## Problem

An electron trap beside the storage node of a model DRAM cell is emptied by a field $F$ at 358 K. The emission rates $e$ below are made for the exercise and rounded as data are.

| Reading | $F$ (V/nm) | $e$ (1/s) |
|---|---|---|
| 1 | 0.04 | 1.80 |
| 2 | 0.08 | 14.8 |
| 3 | 0.16 | 5400 |
| 4 | 0.24 | 66000 |

Each rate has an independent relative standard uncertainty $s$ of 5 %. The field scale, common to all readings, has a relative standard uncertainty $u_F$ of 2 %, and the temperature a standard uncertainty $u_T$ of 1 K. These two errors are independent of each other and of the rates.

**Model.** The electron is lifted thermally from the trap, at depth $E_t$ below the band edge, to a level at depth $W$, where $0\le W\le E_t$. It then tunnels through a triangular barrier with a single effective mass $m$. The rate is that of the most probable path, with a prefactor $\nu$ independent of $W$ and $F$. Here $q>0$ is the elementary charge, $F>0$ the field magnitude, and depths are measured from the band edge at the trap's position.

Take readings 1 and 2 as thermally assisted and readings 3 and 4 as direct tunnelling from the trap. Find $m$, $E_t$, $\nu$ and the crossover field $F_c$ with their uncertainties, and check the assignment.

## Solution

### (a) The two branches

At distance $x$ from the trap the barrier above the lifted level is $W-qFx$, which vanishes at $x=W/(qF)$. The WKB exponent is

$$\frac{2}{\hbar}\int_0^{W/(qF)}\sqrt{2m(W-qFx)}\,dx=\frac{4\sqrt{2m}\,W^{3/2}}{3q\hbar F}.$$

Lifting costs the Boltzmann factor $\exp[-(E_t-W)/kT]$. The logarithm of the rate for a given path is therefore

$$\ln\nu-\frac{E_t}{kT}+\phi(W),\qquad \phi(W)=\frac{W}{kT}-\frac{4\sqrt{2m}\,W^{3/2}}{3q\hbar F}.$$

Setting $\phi'(W)=0$ gives

$$W^*=\frac{(q\hbar F)^2}{8m(kT)^2}.$$

Since $\phi''(W)=-\sqrt{2m}/(q\hbar F\sqrt W)<0$, this is a maximum, and $\phi$ rises for all $W<W^*$. Two cases follow.

**Assisted branch, $W^*<E_t$.** The best path starts at depth $W^*$, where $\phi(W^*)=W^*/(3kT)$. Hence

$$\ln e=\ln\nu-\frac{E_t}{kT}+aF^2,\qquad a=\frac{(q\hbar)^2}{24m(kT)^3}.$$

**Direct branch, $W^*\ge E_t$.** The maximum over the permitted depths lies at $W=E_t$, so the electron is not lifted:

$$\ln e=\ln\nu-\frac{b}{F},\qquad b=\frac{4\sqrt{2m}\,E_t^{3/2}}{3q\hbar}.$$

The branches meet where $W^*=E_t$, that is, at

$$F_c=\frac{kT\sqrt{8mE_t}}{q\hbar}.$$

### (b) Inversion

Ratios of rates remove $\nu$. With $L_1=\ln(e_2/e_1)$ and $L_2=\ln(e_4/e_3)$,

$$a=\frac{L_1}{F_2^2-F_1^2},\qquad b=\frac{L_2}{1/F_3-1/F_4}.$$

The data give $a$ = 439 nm²/V² and $b$ = 1.20 V/nm.

The definition of $a$ gives the mass:

$$m=\frac{(q\hbar)^2}{24a(kT)^3}.$$

Inserting this mass in $b$ cancels $q\hbar$ and leaves

$$E_t=3kT\left(\frac{ab^2}{4}\right)^{1/3}.$$

Inserting both results in $F_c$ gives

$$F_c=\left(\frac{b}{2a}\right)^{1/3}.$$

The prefactor follows from reading 3: $\nu=e_3\exp(b/F_3)$.

The values are $m$ = 0.246 electron masses, $E_t$ = 0.501 eV, $F_c$ = 0.111 V/nm and $\nu$ = 9.9 × 10⁶ per second.

### (c) Errors

To first order, a relative error in a rate is an error in its logarithm. Each of $L_1$ and $L_2$ contains two independent rates, so each has standard uncertainty $\sqrt2\,s$. The relative uncertainties of $a$ and $b$ due to the rates are

$$r_a=\frac{\sqrt2\,s}{L_1},\qquad r_b=\frac{\sqrt2\,s}{L_2}.$$

They are independent because $a$ and $b$ share no reading.

If all fields are multiplied by $1+\varepsilon$, $a$ is multiplied by $(1+\varepsilon)^{-2}$ and $b$ by $1+\varepsilon$. The product $ab^2$ is unchanged, so the field scale drops out of $E_t$. By contrast, $m$ scales as $(1+\varepsilon)^2$ and $F_c$ as $1+\varepsilon$.

For fixed readings, an error in the temperature used in the evaluation enters $m$ as $T^{-3}$ and $E_t$ as $T$. It does not enter $F_c$. Adding independent contributions in quadrature gives

$$\left(\frac{u_m}{m}\right)^2=r_a^2+4u_F^2+9\left(\frac{u_T}{T}\right)^2,$$

$$\left(\frac{u_E}{E_t}\right)^2=\frac{r_a^2+4r_b^2}{9}+\left(\frac{u_T}{T}\right)^2,$$

$$\left(\frac{u_{F_c}}{F_c}\right)^2=\frac{r_a^2+r_b^2}{9}+u_F^2.$$

For the prefactor, eliminating $b$ gives

$$\ln\nu=\frac{F_4\ln e_4-F_3\ln e_3}{F_4-F_3},\qquad \frac{u_\nu}{\nu}=s\,\frac{\sqrt{F_3^2+F_4^2}}{F_4-F_3}.$$

A common field factor cancels here as well.

| Quantity | Relative standard uncertainty (%) |
|---|---|
| $m$ | 5.29 |
| $E_t$ | 2.21 |
| $F_c$ | 2.48 |
| $\nu$ | 18.0 |

### (d) Check of the assignment

The inferred $F_c$ lies between $F_2$ and $F_3$, more than five of its standard uncertainties from either. The readings are therefore on the branches assigned to them. At $F_2$ the electron tunnels from 0.260 eV below the band edge, a smaller depth than $E_t$.

Four rates determine three parameters, which leaves one independent test. Extrapolated to $F_c$, the two branches must give the same rate. Their logarithmic mismatch is

$$D=\ln\frac{e_2}{e_3}+a(F_c^2-F_2^2)+b\left(\frac1{F_c}-\frac1{F_3}\right).$$

Its derivative with respect to $F_c$ is $2aF_c-b/F_c^2=0$, so an error in $F_c$ does not contribute to first order. Define

$$p=\frac{F_c^2-F_2^2}{F_2^2-F_1^2},\qquad r=\frac{1/F_c-1/F_3}{1/F_3-1/F_4}.$$

Writing $\delta_i$ for the error of $\ln e_i$, one finds

$$\delta D=-p\,\delta_1+(1+p)\,\delta_2-(1+r)\,\delta_3+r\,\delta_4,$$

$$u_D=s\sqrt{p^2+(1+p)^2+(1+r)^2+r^2}.$$

A common field factor cancels in $D$, and $T$ does not appear in it. The data give $D$ = 0.014 with $u_D$ = 0.185. The mismatch is smaller than its standard uncertainty, so the four readings are compatible with one trap and one prefactor.

The extrapolation of the two branches to $F_c$ is shown in the plot of $e$ against $F$ at 358 K, with the assisted branch fixed by readings 1 and 2 and the direct branch by readings 3 and 4. Each branch passes through its own two readings by construction, so the test lies in the join at $F_c$ = 0.111 V/nm, where the curve shows no visible step. The slopes also agree there, because the derivative of $D$ with respect to $F_c$ vanishes.

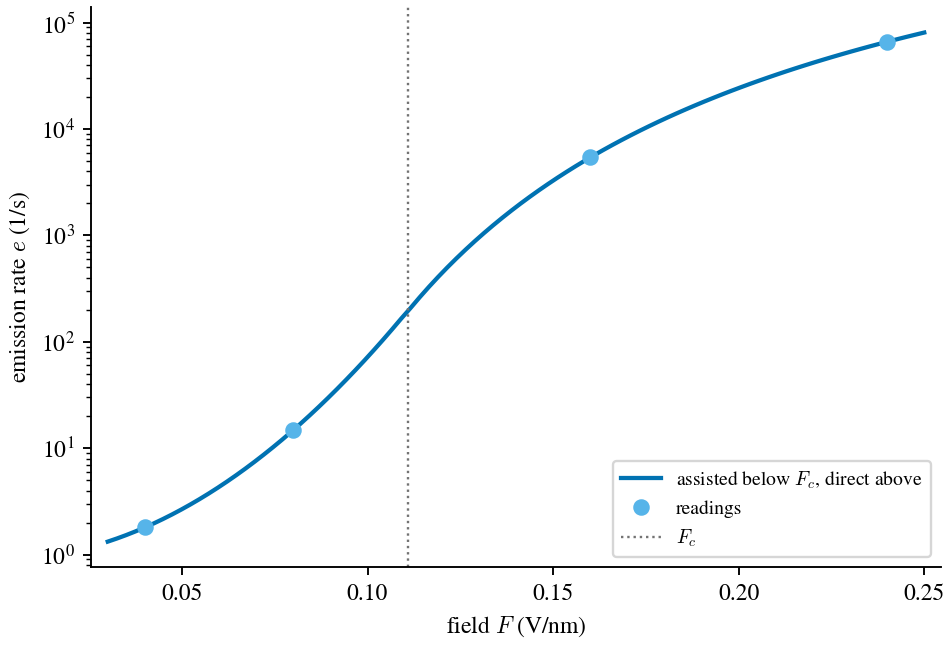

### Answer

- Effective mass: $m$ = (0.246 ± 0.013) electron masses.
- Trap depth: $E_t$ = (0.501 ± 0.011) eV.
- Crossover field at 358 K: $F_c$ = (0.111 ± 0.003) V/nm.
- Prefactor: $\nu$ = 9.9 × 10⁶ per second, with a relative standard uncertainty of 18 %.

For this trap, with $m$ and $E_t$ held fixed, the crossover field is proportional to $T$. Direct tunnelling takes over at $F\ge F_c$.